# A wrong attempt: flux-independent recombination of O atoms on quartz at low flux

## The problem

**Lecturer.** The attempt below is wrong, because it applies a flux-independent recombination probability to a wall from which atoms also desorb. We fix the premises first, so that each line can be held against them.

**Student.** A long quartz tube of radius $R=$ 2 cm has gas and wall at $T=$ 400 K. A discharge produces O atoms, of mass $m=$ 16 amu, uniformly at the rate $G=$ 1.0 × 10¹² cm$^{-3}$ s$^{-1}$. Recombination on the side wall is the sole loss in the model, and I want the steady atom density $n$. The gas is taken as well mixed and Maxwellian, so the flux striking the wall is

$$\Gamma=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

with $\bar v=$ 728 m/s.

**Lecturer.** We model the wall as $N$ identical sites per unit area, each holding at most one atom, and call the filled fraction $\theta$. We assume one site per hexagonal basal cell of α-quartz. The compiled lattice constant $a=$ 4.9137 Å (Sutter 2016, at 298 K), used unchanged at the wall temperature, gives $N=2/(\sqrt3\,a^2)=$ 4.78 × 10¹⁴ cm$^{-2}$.

An atom striking an empty site sticks with an assumed probability $s=$ 0.02. An atom striking a filled site picks up the adsorbed atom with an assumed probability $p=$ 0.001, and the O$_2$ leaves at once and does not react further with the wall. All other incident atoms are reflected, and adsorbed atoms do not diffuse. They desorb as atoms at the rate

$$k_d=\nu\exp\left(-\frac{E_d}{k_BT}\right),$$

with assumed values $\nu=$ 1.0 × 10¹³ s$^{-1}$ and $E_d=$ 1.0 eV, so that $k_d=$ 2.52 s$^{-1}$. The loss probability $\gamma$ is the net number of atoms removed from the gas per incident atom. Since the site assignment, $s$, $p$, $\nu$ and $E_d$ are assumed, the numerical results belong to this model wall and are not properties of quartz.

## The wrong attempt

**Student.** A desorbed atom returns to the gas and is not lost, so I leave desorption out. In the steady state, sticking on empty sites then balances pickup from filled ones:

$$s\Gamma(1-\theta)=p\Gamma\theta\quad\Rightarrow\quad\theta_0=\frac{s}{s+p}.\tag{1}$$

Each sticking event and each pickup takes one atom from the gas, so

$$\gamma_0=s(1-\theta_0)+p\theta_0=\frac{2sp}{s+p}.\tag{2}$$

The flux has cancelled, so I use $\theta_0=$ 0.952 and $\gamma_0=$ 0.00190 however weak the source is. The tube has wall area $2/R$ per unit volume, which makes the gas balance

$$G=\frac{2}{R}\,\gamma\,\Gamma.\tag{3}$$

With $\gamma=\gamma_0$, the flux is $\Gamma_0=GR/(2\gamma_0)=$ 5.25 × 10¹⁴ cm$^{-2}$ s$^{-1}$. My answer, **the wrong one**, is $n_0=4\Gamma_0/\bar v=$ 2.89 × 10¹⁰ cm$^{-3}$.

## The symptom

**Student.** But my coverage lies between zero and one, my probability does too, and production equals loss. What does that answer contradict?

**Lecturer.** It contradicts the desorption law that you accepted. At your coverage the wall releases atoms at the rate

$$Nk_d\theta_0=$$

1.15 × 10¹⁵ cm$^{-2}$ s$^{-1}$, which is 2.18 times your incident flux. Your wall gives off more atoms than strike it, and it is supposed to be in a steady state. Even if every incident atom stuck, the coverage would fall.

Your formula also fails a limit. Let $\Gamma\to0$ at fixed temperature. Equation (1) keeps the wall at coverage $\theta_0$ with no supply, although an adsorbed atom leaves after a mean time of at most $1/k_d=$ 0.398 s.

## The faulty line

**Student.** Then is the cancellation of $\Gamma$ bad algebra?

**Lecturer.** The algebra is sound, and for $k_d=0$ equations (1) and (2) are correct at any nonzero flux. The flux cancels because both the filling and the emptying of sites are driven by incident atoms. The faulty line is the balance in (1), written for a wall with $k_d>0$. Desorption empties sites at a rate that does not contain $\Gamma$, so it gains on the other two processes as the flux falls.

**Student.** I still object. Desorption destroys no atoms, so how can it enter a loss probability?

**Lecturer.** It removes the partner that the next incident atom needs. You argued correctly that desorption is no sink for atoms, and then dropped it from the balance of sites, where it is a sink.

## The mended derivation

**Lecturer.** With all three processes, the site balance is

$$N\frac{d\theta}{dt}=s\Gamma(1-\theta)-p\Gamma\theta-Nk_d\theta.\tag{4}$$

Define $\delta=Nk_d/\Gamma$. The right-hand side vanishes at

$$\theta=\frac{s}{s+p+\delta}.\tag{5}$$

**Student.** Then I put this coverage into $s(1-\theta)+p\theta$, as I did in (2).

**Lecturer.** That counts the atoms taken from the gas and omits those handed back. The net loss subtracts $\delta\theta$ per incident atom. The steady balance says $s(1-\theta)-\delta\theta=p\theta$, so

$$\gamma=s(1-\theta)+p\theta-\delta\theta=2p\theta=\frac{2sp}{s+p+\delta}.\tag{6}$$

The factor 2 counts the two atoms in each molecule formed. Dividing numerator and denominator by $s+p$ gives

$$\gamma=\frac{\gamma_0}{1+\Gamma_c/\Gamma},\qquad\Gamma_c=\frac{Nk_d}{s+p}.\tag{7}$$

Your result is the limit $\Gamma\gg\Gamma_c$. For $\Gamma\ll\Gamma_c$ we have instead $\gamma\simeq2sp\,\Gamma/(Nk_d)$, and the loss $\gamma\Gamma$ is of second order in the flux: one factor of $\Gamma$ sets the coverage and the other supplies the pickups. Here $\Gamma_c=$ 5.73 × 10¹⁶ cm$^{-2}$ s$^{-1}$, corresponding to an atom density of 3.15 × 10¹² cm$^{-3}$.

**Student.** I distrust the $s$ in $\Gamma_c$. An adsorbed atom is picked up at the rate $p\Gamma/N$ and desorbs at the rate $k_d$. Should the crossover not lie where those two are equal?

**Lecturer.** Those two rates decide the fate of one adsorbed atom, which is picked up with probability $p/(p+\delta)$. An incident atom sticks with probability $s(1-\theta)$, and (5) gives $1-\theta=(p+\delta)/(s+p+\delta)$. Each pickup removes two atoms, so

$$\gamma=2\cdot\frac{s(p+\delta)}{s+p+\delta}\cdot\frac{p}{p+\delta},$$

which is (6) again. A site emptied by desorption can be refilled, and pickup needs a filled site, whichever atom fills it. At $\Gamma=\Gamma_c$ the fraction of adsorbed atoms that end in a molecule is $p/(s+2p)=$ 0.0455, yet $\gamma$ is still half of $\gamma_0$.

## The size of the error

**Student.** Then I can repair my answer quickly. Define $x=\Gamma_c/\Gamma_0$, which is 109. At my flux, (7) makes $\gamma$ smaller than $\gamma_0$ by the factor $1+x=$ 110, so I multiply my density by that.

**Lecturer.** That factor is the error in $\gamma$ when the flux is prescribed as $\Gamma_0$. Our problem prescribes the source. A smaller $\gamma$ lets the density rise, and the higher flux raises $\gamma$ again, so (3) and (7) must be solved together:

$$G=\frac{2\gamma_0}{R}\,\frac{\Gamma^2}{\Gamma+\Gamma_c}\quad\Rightarrow\quad\Gamma^2=\Gamma_0(\Gamma+\Gamma_c).\tag{8}$$

For the ratio $\rho=\Gamma/\Gamma_0=n/n_0$ this reads $\rho^2-\rho=x$, whose positive root is

$$\rho=\frac{1+\sqrt{1+4x}}{2}.\tag{9}$$

Since $\rho>1$ for every $x>0$, the attempt underestimates the density whenever $k_d>0$. Here $\rho=$ 11.0, and the mended results are

- atom density $n=$ 3.16 × 10¹¹ cm$^{-3}$,
- wall flux $\Gamma=$ 5.75 × 10¹⁵ cm$^{-2}$ s$^{-1}$,
- coverage $\theta=$ 0.0869,
- loss probability $\gamma=$ 1.74 × 10⁻⁴.

Your quick repair would overshoot this density by a factor of 10.0.

**Student.** If I was that far off, why did production equal loss in my attempt?

**Lecturer.** You imposed that equality. Equation (3) fixes the product $\gamma\Gamma=GR/2$, so any $\gamma$ satisfies it with a compensating flux. Your loss probability and your coverage are too high by the same factor $\rho$ by which your density is too low. A sample too small to load the gas, etched at a rate proportional to the O flux, would etch 11.0 times as fast as you predicted.

**Student.** At the mended flux $\delta=$ 0.209, which is less than one. Why does a term smaller than the incident flux matter so much?

**Lecturer.** In (5) the quantity $\delta$ is added to $s+p=$ 0.0210, and it is 9.96 times that sum. The comparison to make is with $(s+p)\Gamma$, because reflected atoms neither fill nor empty a site.

## Where the flux-independent result holds

**Lecturer.** Write $x=G_c/G$, where $G_c=2\gamma_0\Gamma_c/R=$ 1.09 × 10¹⁴ cm$^{-3}$ s$^{-1}$. For the same tube and wall, equations (7) and (9) give the following values.

| $G$ (cm$^{-3}$ s$^{-1}$) | $n_0$, attempt (cm$^{-3}$) | $n$, mended (cm$^{-3}$) | $\gamma$, mended | $\rho$ |
|---|---|---|---|---|
| 10¹² | 2.89 × 10¹⁰ | 3.16 × 10¹¹ | 1.74 × 10⁻⁴ | 11.0 |
| 10¹³ | 2.89 × 10¹¹ | 1.11 × 10¹² | 4.96 × 10⁻⁴ | 3.84 |
| 10¹⁴ | 2.89 × 10¹² | 4.79 × 10¹² | 0.00115 | 1.66 |
| 10¹⁵ | 2.89 × 10¹³ | 3.17 × 10¹³ | 0.00173 | 1.10 |
| 10¹⁶ | 2.89 × 10¹⁴ | 2.92 × 10¹⁴ | 0.00188 | 1.01 |

**Student.** In the second row my wall would release 0.218 times the incident flux, so your first symptom is gone, yet my density is still too low by a factor of 3.84. What would reveal the error there?

**Lecturer.** The response to the source would. Your attempt makes $n$ proportional to $G$, whereas the logarithmic derivative of (8) gives

$$\frac{d\ln n}{d\ln G}=\frac{\Gamma+\Gamma_c}{\Gamma+2\Gamma_c}.\tag{10}$$

This slope is 0.524 in the first row and 0.575 in the second. It tends to 1 at high flux and to 1/2 at low flux, where $\Gamma\simeq\sqrt{GRNk_d/(4sp)}$.

The mended density follows your straight line at strong sources, but lies above it by a growing factor as the source weakens and approaches the low-flux line of slope 1/2. The plot shows all three densities against $G$ on logarithmic axes, for the same wall with $R=$ 2 cm, $T=$ 400 K and $E_d=$ 1.0 eV. The two straight lines cross at $G_c=$ 1.09 × 10¹⁴ cm$^{-3}$ s$^{-1}$, so your answer holds only well above that source.

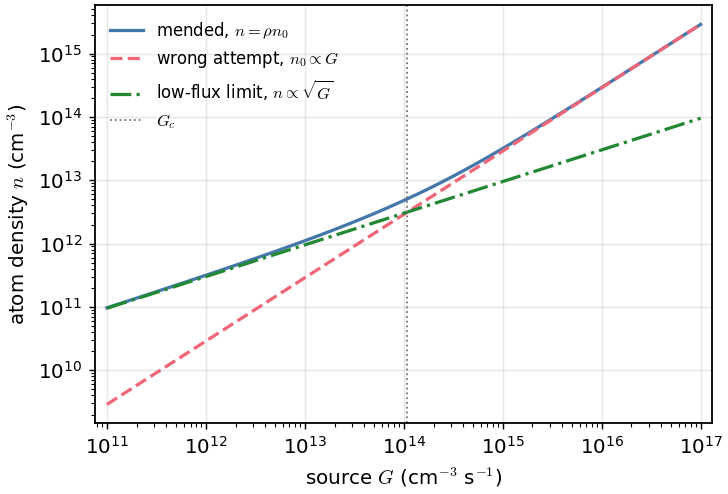

For a criterion, require $\rho\le1+\epsilon$ with a chosen tolerance $\epsilon$. Because $x=\rho(\rho-1)$ increases with $\rho$ for $\rho\ge1$, this is equivalent to

$$x\le\epsilon(1+\epsilon).\tag{11}$$

With $\epsilon=$ 0.1, the source must be at least 9.92 × 10¹⁴ cm$^{-3}$ s$^{-1}$. Alternatively, keep the original source and take $N$, $s$, $p$, $\nu$ and $E_d$ as independent of temperature. Then $\Gamma_0$ does not depend on $T$, and (11) becomes

$$T\le\frac{E_d}{k_B\ln\left[\dfrac{N\nu}{\epsilon(1+\epsilon)(s+p)\Gamma_0}\right]},$$

an upper limit of 323 K.

**Student.** The whole verdict rests on an assumed desorption energy. A deeper well would rescue me.

**Lecturer.** It can, since $x$ is proportional to $\exp(-E_d/k_BT)$. At the original source and temperature, assumed energies of 0.9, 1.1 and 1.3 eV give $\rho=$ 45.1, 3.00 and 1.02, and the last of these meets the tolerance. For identical sites with single occupancy, constant $s$ and $p$, first-order desorption and no surface diffusion, the steady loss probability is (7). It reduces to $2sp/(s+p)$ when $(s+p)\Gamma\gg Nk_d$, and that inequality has to be checked at the flux the solution itself predicts.